\section{The question and the premises}

Two quantum dots exchange electrons, and each dot charges an energy $U$ for double occupation. At which temperatures does unrestricted Hartree--Fock theory give the dots opposite magnetic moments, and how large are they? For this dimer the answer can be written in closed form. Cover the text after each question below and predict the next step before you read on.

The model has one orbital per dot, $i=1,2$, and two spins, $\sigma=\uparrow,\downarrow$. With $t>0$ and $U>0$ its Hamiltonian is
\begin{equation}
H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i}n_{i\uparrow}n_{i\downarrow},\qquad n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}.
\label{eq:H}
\end{equation}
The temperature is $T>0$, $k$ is Boltzmann's constant, and the chemical potential $\mu$ fixes the mean electron number at two (half filling).

The trial states are thermal states of independent electrons that conserve the electron number and the spin projection. Each is specified by two Hermitian matrices,
\begin{equation}
P^\sigma_{ij}=\langle c^\dagger_{j\sigma}c_{i\sigma}\rangle .
\end{equation}
We study the family with one electron per dot on average and opposite moments:
\begin{equation}
P^\uparrow_{11}=P^\downarrow_{22}=\frac{1+m}{2},\qquad
P^\uparrow_{22}=P^\downarrow_{11}=\frac{1-m}{2}.
\label{eq:family}
\end{equation}
Thus $m=\langle n_{1\uparrow}-n_{1\downarrow}\rangle$ is a dimensionless moment. Exchanging the dots changes its sign, so we take $m\ge 0$.

\section{From the grand potential to the Fock matrix}

\textbf{Predict:} what does $\langle n_{i\uparrow}n_{i\downarrow}\rangle$ become in such a trial state?

Wick's theorem holds for thermal states of independent electrons. The spin-mixing average $\langle c^\dagger_{i\uparrow}c_{i\downarrow}\rangle$ vanishes because the spin projection is conserved, and the pairing averages vanish because the electron number is conserved. What remains is the product $P^\uparrow_{ii}P^\downarrow_{ii}$. Let $h$ be the hopping matrix, with $h_{12}=h_{21}=-t$ and zero diagonal. Adding the entropy of independent electrons gives the grand potential
\begin{align}
\Omega[P]={}&\sum_\sigma\mathrm{Tr}\,(h-\mu)P^\sigma+U\sum_iP^\uparrow_{ii}P^\downarrow_{ii}\nonumber\\
&+kT\sum_\sigma\mathrm{Tr}\left[P^\sigma\ln P^\sigma+(1-P^\sigma)\ln(1-P^\sigma)\right].
\label{eq:Omega}
\end{align}

Now vary the matrices. The derivative of $p\ln p+(1-p)\ln(1-p)$ is $\ln[p/(1-p)]$, and the trace lets us use this rule for matrices. Therefore
\begin{equation}
d\Omega=\sum_\sigma\mathrm{Tr}\left\{\left[F^\sigma-\mu+kT\ln\frac{P^\sigma}{1-P^\sigma}\right]dP^\sigma\right\},\qquad
F^\sigma_{ij}=h_{ij}+U\,\delta_{ij}P^{-\sigma}_{ii},
\label{eq:dOmega}
\end{equation}
where $-\sigma$ denotes the opposite spin. At a stationary point the square bracket vanishes, which means
\begin{equation}
P^\sigma=\left[1+e^{(F^\sigma-\mu)/kT}\right]^{-1}.
\label{eq:fermi}
\end{equation}
The matrix $P$ determines $F$, and $F$ must return the same $P$. This is the thermal unrestricted Hartree--Fock condition.

\section{The levels}

To separate input from output, call the moment inserted into the Fock matrix $x\ge0$. The moment returned by \eqref{eq:fermi} will be $M(x)$.

\textbf{Predict:} an up electron on dot 1 meets the down electrons there. Does a positive $x$ raise or lower its energy?

There are $(1-x)/2$ down electrons on dot 1, so the energy is lowered:
\begin{equation}
F^\uparrow=\frac U2+K,\qquad
K=\begin{pmatrix}-Ux/2&-t\\-t&Ux/2\end{pmatrix}.
\label{eq:K}
\end{equation}
The down-spin matrix follows by exchanging the dots. Direct multiplication gives
\begin{equation}
K^2=E^2\,\mathbf 1,\qquad E(x)=\sqrt{t^2+\frac{U^2x^2}{4}} .
\label{eq:E}
\end{equation}
Since $K$ has zero trace, its eigenvalues are $+E$ and $-E$. Both spins therefore have the levels $U/2\pm E$.

\section{The density matrix without eigenvectors}

\textbf{Predict:} where must $\mu$ lie if two electrons are to occupy these four spin levels on average?

Let $f(e)=[1+e^{(U/2+e-\mu)/kT}]^{-1}$. The mean number is $2[f(E)+f(-E)]$, which increases strictly with $\mu$. At $\mu=U/2$ the identity $f(E)+f(-E)=1$ makes it two, so this is the required value for every $x$.

Because $K$ has the two eigenvalues $\pm E$, a function of $K$ is the straight line in $K$ that takes the right values at both:
\begin{equation}
f(K)=\frac{f(E)+f(-E)}2\,\mathbf 1+\frac{f(E)-f(-E)}{2E}\,K .
\end{equation}
At $\mu=U/2$ we have $f(E)-f(-E)=-\tanh(E/2kT)$, and hence
\begin{equation}
P^\uparrow=\frac12\,\mathbf 1-\frac{\tanh(E/2kT)}{2E}\,K .
\label{eq:P}
\end{equation}
The returned moment is the difference of the diagonal elements. Since $K_{11}-K_{22}=-Ux$,
\begin{equation}
M(x)=P^\uparrow_{11}-P^\uparrow_{22}=\frac{Ux}{2E(x)}\tanh\frac{E(x)}{2kT}.
\label{eq:M}
\end{equation}
The down-spin matrix has the dots exchanged, so the output belongs to the family \eqref{eq:family}. One scalar condition, $M(m)=m$, is left.

\section{Solving the condition}

\textbf{Predict:} one solution can be read off at once. What equation remains after you divide it out?

The choice $m=0$ satisfies the condition at every temperature. For $m\neq0$, division by $m$ leaves
\begin{equation}
\frac{2E}{U}=\tanh\frac{E}{2kT},\qquad E=E(m).
\label{eq:gap}
\end{equation}
Introduce the dimensionless level energy
\begin{equation}
s=\frac{2E}{U}=\sqrt{m^2+\frac{4t^2}{U^2}} .
\label{eq:s}
\end{equation}
Equation \eqref{eq:gap} then reads $s=\tanh(Us/4kT)$. Solving this for $m$ looks difficult.

\textbf{Predict:} which variable should you solve for instead?

The temperature occurs once, inside the hyperbolic tangent. Inverting that function gives
\begin{equation}
kT=\frac U4\,\frac{s}{\operatorname{artanh}s},\qquad
s=\sqrt{m^2+\frac{4t^2}{U^2}} .
\label{eq:closed}
\end{equation}
This is the closed solution: each admissible moment comes with its temperature. We still have to show that each temperature has at most one positive moment.

First, a hyperbolic tangent of a finite argument is below 1, so $s<1$. For $m>0$ we also have $s>2t/U$. Both can hold if and only if
\begin{equation}
U>2t .
\label{eq:cond}
\end{equation}
Second, for $0<s<1$,
\begin{equation}
\frac{\operatorname{artanh}s}{s}=\int_0^1\frac{du}{1-s^2u^2} .
\label{eq:int}
\end{equation}
The integrand grows with $s$ at each $u>0$, so the ratio increases strictly, and it diverges as $s\to1$. By \eqref{eq:closed}, $T$ falls strictly and continuously as $m$ grows, and it reaches zero as $s\to1$. The relation between $m$ and $T$ can therefore be inverted uniquely.

\section{The two ends of the curve}

\textbf{Predict:} insert $m\to0$ and then $s\to1$. Which end is hot?

At $m\to0$ we have $s\to2t/U$, which gives the highest temperature:
\begin{equation}
kT_c=\frac{t}{2\operatorname{artanh}(2t/U)} .
\label{eq:Tc}
\end{equation}
At $s\to1$ the temperature goes to zero, and \eqref{eq:s} gives
\begin{equation}
m(T\to0)=\sqrt{1-\frac{4t^2}{U^2}} .
\label{eq:m0}
\end{equation}
A nonzero moment thus exists exactly when $U>2t$ and $T<T_c$.

For large $U$ at fixed $t$, use $\operatorname{artanh}a=a+a^3/3+O(a^5)$ with $a=2t/U$:
\begin{equation}
kT_c=\frac U4\left[1-\frac{a^2}{3}+O(a^4)\right]
=\frac U4-\frac{t^2}{3U}+O\!\left(\frac{t^4}{U^3}\right).
\end{equation}
The difference between $kT_c$ and $U/4$ vanishes in this limit.

\section{Which solution has the lower grand potential?}

Below $T_c$ both $m=0$ and the positive moment satisfy the Hartree--Fock condition. To compare them, follow $\Omega$ along the matrices $P(x)$ generated by the input $x$.

\textbf{Predict:} on this path, what does the logarithm in \eqref{eq:dOmega} equal?

The matrix $P^\sigma(x)$ is the Fermi function of the input Fock matrix $F^\sigma(x)$. Hence the logarithmic term equals $-[F^\sigma(x)-\mu]$, and the bracket becomes $F^\sigma[P(x)]-F^\sigma(x)$. For spin up this difference is diagonal, with entries $\mp U(M-x)/2$, while the diagonal of $dP^\uparrow$ is $\pm dM/2$. The trace is $-U(M-x)\,dM/2$. Spin down contributes the same amount, so
\begin{equation}
\frac{d\Omega}{dx}=U\,M'(x)\,[x-M(x)] .
\label{eq:slope}
\end{equation}

The factor $M'(x)$ is positive. Indeed, the derivative of $Ux/2E$ is $Ut^2/2E^3>0$, and $\tanh(E/2kT)$ is positive and does not decrease with $x$. The sign of the slope is therefore set by
\begin{equation}
\frac{M(x)}x=\frac{U}{2E}\tanh\frac{E}{2kT}.
\end{equation}
With $y=E/2kT$ this is proportional to $\tanh y/y$, and
\begin{equation}
\frac{d}{dy}\frac{\tanh y}{y}=\frac{y-\sinh y\cosh y}{y^2\cosh^2y}<0\qquad(y>0),
\end{equation}
because $\sinh y\cosh y=\tfrac12\sinh2y>y$. So $M(x)/x$ decreases as $x$ grows.

Below $T_c$, with $U>2t$, the ratio exceeds 1 for $0<x<m$ and is smaller than 1 for $x>m$. The grand potential falls until $x=m$ and rises afterwards: the positive moment is the minimum on the path. If $T\ge T_c$ or $U\le2t$, the ratio is below 1 for all $x>0$, and the minimum is $x=0$.

The depth of the minimum also has a closed form. At self-consistency, the grand potential of independent electrons in the levels $U/2\pm E$ counts the interaction twice. Subtracting $U\sum_iP^\uparrow_{ii}P^\downarrow_{ii}=U(1-m^2)/2$ once gives
\begin{equation}
\Omega(m)=-4kT\ln\left(2\cosh\frac{E}{2kT}\right)-\frac U2+\frac{Um^2}{2}.
\end{equation}
Subtracting the value at $m=0$, where $E=t$, yields
\begin{equation}
\Delta\Omega=-4kT\ln\frac{\cosh(E/2kT)}{\cosh(t/2kT)}+\frac{Um^2}{2}.
\label{eq:DeltaOmega}
\end{equation}

\section{What the moment means}

\textbf{Predict:} does the thermal state of the full Hamiltonian \eqref{eq:H} have this moment?

Exchange the labels $\uparrow$ and $\downarrow$ on both dots. This leaves $H$ and the electron number unchanged but reverses $n_{1\uparrow}-n_{1\downarrow}$. The thermal average of that operator in the full model equals its own negative and is zero. The nonzero $m$ is thus a broken spin symmetry of the Hartree--Fock state, and $T_c$ is the temperature at which that state regains the symmetry.

\section{Numerical illustration: a double quantum dot}

Take a model of a GaAs double quantum dot with one orbital per dot, an assumed hopping $t$ of 0.1 meV and an assumed charging energy $U$ of 1 meV. The results below belong to this model.

\textbf{Predict:} does the model have a moment at 2 K?

Condition \eqref{eq:cond} is met, since $2t/U$ is 0.200. Equation \eqref{eq:Tc} gives $kT_c$ as 0.247 meV, compared with 0.250 meV for $U/4$. The corresponding $T_c$ is 2.86 K, so the chosen temperature lies below it and a moment exists.

Solving $s=\tanh(Us/4kT)$ between $2t/U$ and 1 gives $s$ as 0.8386. From this follow
\begin{itemize}
\item the level splitting $2E=Us$: 0.839 meV;
\item the moment $m=\sqrt{s^2-4t^2/U^2}$: 0.814;
\item the moment in the limit $T\to0$, from \eqref{eq:m0}: 0.980;
\item the change of grand potential relative to $m=0$, from \eqref{eq:DeltaOmega}: −0.0585 meV.
\end{itemize}
The last value is negative, as the slope argument requires: at 2 K the Hartree--Fock state with opposite moments on the two dots lies below the one without moments.

The moment falls continuously to zero as the temperature rises to $T_c$, and it stays zero above. The curves show $m$ against $T$ for three assumed hoppings $t$, with $U$ fixed at 1 meV; below $T_c$ the positive solution is drawn. A larger hopping lowers both the moment at low temperature and $T_c$.

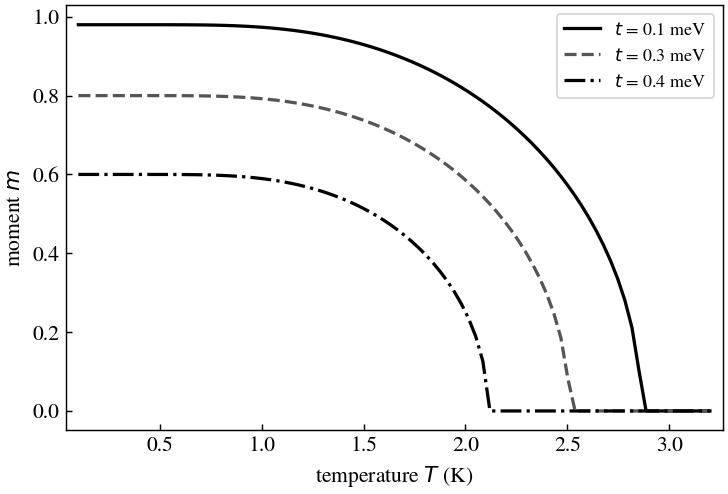

